**Power law between hot-electron wear and electroluminescence**

A short-gate AlN/GaN transistor under drain stress has two outputs that depend on energetic electrons: light and new defects. This guide derives the relation

t I ∝ (L/I)^(−Eₐ/Eₗ),

where t is the life, I the drain current and L the detected emission intensity. The energies Eₐ and Eₗ are the thresholds for defect activation and for emission. At each stop, write down your prediction before reading on.

**1. Premises and conventions**

The charge q is the positive elementary charge. I and F are magnitudes of the drain current and the peak field. L is the number of detected photons per second. Kinetic energy is measured from the conduction-band edge of the GaN channel. All rates are mean rates.

The model rests on six premises.

(a) All of the drain current passes through a high-field region in the channel, where the field has the uniform value F.

(b) Each electron starts one flight at the entrance of this region, with zero kinetic energy, and moves along the electric force. This flight alone can lead to emission or to defect activation, and either event happens at its end.

(c) The probability of a collision in a short path dx is dx/λ. The mean free path λ does not depend on energy, so one λ serves both processes.

(d) The region is long enough for an electron to reach either threshold within it.

(e) An electron that has reached Eₗ yields a detected photon with mean probability ηₗ. An electron that has reached Eₐ activates a defect with mean probability ηₐ. Both probabilities are the same at every bias compared.

(f) During a stress run I, F and λ stay constant. Life ends when the number of activated defects N reaches a fixed value N*.

**2. The chance of reaching a threshold**

Let P(x) be the probability that a flight has lasted at least a distance x.

Stop and predict: how does P change over the next short path dx?

Of the flights that have reached x, a fraction dx/λ ends in dx. Therefore

dP/dx = −P/λ, with P(0) = 1.

Separating the variables and integrating from 0 to x gives ln P = −x/λ, so

P(x) = exp(−x/λ).

Now turn distance into energy. The force on the electron is qF, and a collision-free flight over x gains the kinetic energy qFx. A threshold E is reached at the distance x = E/(qF). Inserting this distance gives

P(E) = exp[−E/(qλF)].  (1)

It helps to give the combination of field and mean free path one name:

s = 1/(qλF).

The product qλF is the energy gained over one mean free path, so s is an inverse energy. Equation (1) becomes P(E) = exp(−E s). At fixed λ, a larger field means a smaller s and a larger chance of reaching E.

**3. Light per unit of current**

Stop and predict: which part of L depends on the current, and which part on the field?

The drain current delivers I/q electrons per second. A fraction exp(−Eₗ s) of them reaches the emission threshold, and a fraction ηₗ of those yields a detected photon. Hence

L = ηₗ (I/q) exp(−Eₗ s).

Dividing by I leaves

L/I = (ηₗ/q) exp(−Eₗ s).  (2)

The current has dropped out of the right-hand side, apart from any effect it has on s. The ratio L/I is therefore a gauge of s. If the detector reports a fixed multiple of L, that multiple joins the constant ηₗ and changes nothing in the exponent.

**4. Life times current**

Let τ be the running time of the stress. The same counting gives the rate of defect activation:

dN/dτ = ηₐ (I/q) exp(−Eₐ s).

By premise (f) the right-hand side is constant. Starting from N = 0, the number of defects at time τ is this rate times τ.

Stop and predict: what sign will the exponent have in the formula for the life?

Set N = N* at τ = t and solve for t:

t = [q N*/(ηₐ I)] exp(+Eₐ s).

The sign has turned because life is inversely proportional to the activation rate. Multiplying by I gives

t I = Q exp(Eₐ s), with Q = q N*/ηₐ.  (3)

The product t I is the charge that passes through the drain before the end of life. Q is the value this charge would have if every electron reached the activation threshold.

**5. Eliminating the field**

Equations (2) and (3) share the unknown s.

Stop and predict: which equation should you solve for s, if the answer is to contain L/I?

Solve equation (2). Taking its logarithm gives

s = −(1/Eₗ) ln[qL/(ηₗ I)].

Insert this into equation (3):

t I = Q exp{−(Eₐ/Eₗ) ln[qL/(ηₗ I)]}.

Since exp(b ln a) = a^b for positive a, the result is

t I = Q [qL/(ηₗ I)]^(−Eₐ/Eₗ).  (4)

The factors Q and q/ηₗ are the same at every bias compared. With the exponent written as p = Eₐ/Eₗ,

t I ∝ (L/I)^(−p).

This is the power law. It contains neither F nor λ. The mean free path may even differ from one bias to another, because it enters both processes through the same s.

**6. What the law says about experiments**

A graph of ln(t I) against ln(L/I) is a straight line. Equation (3) gives d ln(t I)/ds = Eₐ, and equation (2) gives d ln(L/I)/ds = −Eₗ. The slope is the quotient −Eₐ/Eₗ = −p.

Stop and predict: if the current doubles at constant s, what happens to L and to t?

Equation (2) says that L doubles, so L/I stays the same. The power law then keeps t I the same, and t is halved. To see both dependences at once, solve the law for t:

t ∝ I^(p−1) L^(−p).  (5)

Doubling both I and L multiplies t by 2^(p−1) · 2^(−p) = 1/2, in agreement with the direct argument. At constant current, halving L multiplies the life by 2^p.

The common mean free path matters. Suppose that emission had a mean free path λₗ and activation a different one, λₐ. The two exponents would be −Eₗ/(qλₗF) and −Eₐ/(qλₐF). Eliminating 1/F as before would give the exponent −(Eₐ λₗ)/(Eₗ λₐ), provided the ratio λₗ/λₐ is the same at every bias. It reduces to −Eₐ/Eₗ when λₗ = λₐ.

**7. Does a limited supply of defect sites change the exponent?**

So far ηₐ was constant during a run. Suppose instead that there are N₀ sites that can be activated, and that the activation probability falls in proportion to the fraction still unused:

dN/dτ = ηₐ (1 − N/N₀) (I/q) exp(−Eₐ s).

Let life end when N = f N₀, with a fixed f between 0 and 1.

Stop and predict: will f enter the exponent or the prefactor?

Separate the variables and put y = N/N₀. The integral of dy/(1 − y) from 0 to f is −ln(1 − f). Thus

t I = (q N₀/ηₐ) [−ln(1 − f)] exp(Eₐ s).

The new factor contains neither s nor I. It replaces Q by another constant, and the exponent −Eₐ/Eₗ is unchanged.

**8. Numerical illustration: an AlN/GaN short-gate transistor**

Consider a model transistor in which wear means activation of defects in the AlN barrier. The activation threshold is taken to be the conduction-band step from GaN to AlN. Any change of direction needed to enter the barrier is included in ηₐ.

The compiled band gaps are 6.015 eV for AlN (Feneberg 2010) and 3.44 eV for GaN (Wing 2021). The model uses these bulk gaps and an assumed fraction 0.7 of their difference for the conduction-band step:

Eₐ = 0.7 × (6.015 − 3.44) eV = 1.80 eV.

The emission threshold is an assumed 1.2 eV. The exponent is then

p = Eₐ/Eₗ = 1.50.

Two biases are compared on nominally identical model devices, with the same detector and the same end-of-life criterion. The readings are made up for this exercise.

Stress bias: I₁ = 0.06 A, L₁ = 5 × 10⁵ photons per second, life t₁ = 7.2 × 10⁴ s.

Lower bias: I₂ = 0.04 A, L₂ = 2 × 10⁴ photons per second, life t₂ sought.

Stop and predict: should you compare L₂ with L₁, or L₂/I₂ with L₁/I₁?

The power law asks for the second comparison. The ratio of the normalised intensities is

r = (L₂/I₂)/(L₁/I₁) = 0.0600.

Writing the power law for both biases and dividing removes the unknown constants:

t₂ = t₁ (I₁/I₂) r^(−p).

The current factor is 1.50, and the factor r^(−p) is 68.4. The predicted life is

t₂ = 7.39 × 10⁶ s,

which is 103 times the life at the stress bias.

The calculation can be checked through s. Equation (2) gives r = exp[−Eₗ(s₂ − s₁)], so s₂ − s₁ = 2.34 per eV. Equation (3) then gives

t₂ = t₁ (I₁/I₂) exp[Eₐ(s₂ − s₁)] = 7.39 × 10⁶ s,

the same life. Neither the peak field nor the mean free path had to be known.

The normalised intensity L/I is varied in the plot of t I, for three values of the emission threshold Eₗ, with Eₐ = 1.80 eV and the stress-bias readings held fixed. Each power law is a straight line on the logarithmic axes, and all three meet at the stress bias. A smaller Eₗ makes the line steeper and so raises the t I predicted at the lower bias.

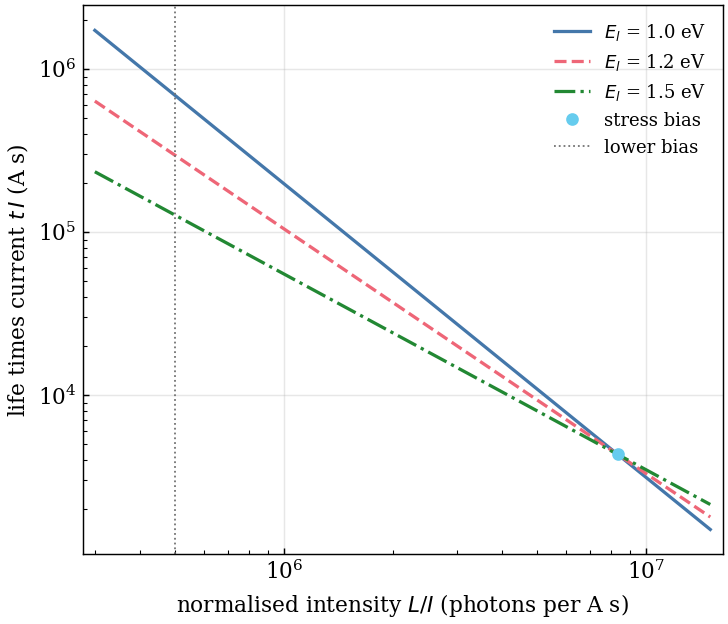

If the current were left out on both sides of the power law, so that t ∝ L^(−p), the estimate t₁ (L₂/L₁)^(−p) would be 9.06 × 10⁶ s. This exceeds the law's prediction by the factor (I₁/I₂)^(p−1) = 1.23.

The predicted life belongs to the model with its assumed thresholds: at the lower bias, the model device lasts 7.39 × 10⁶ s.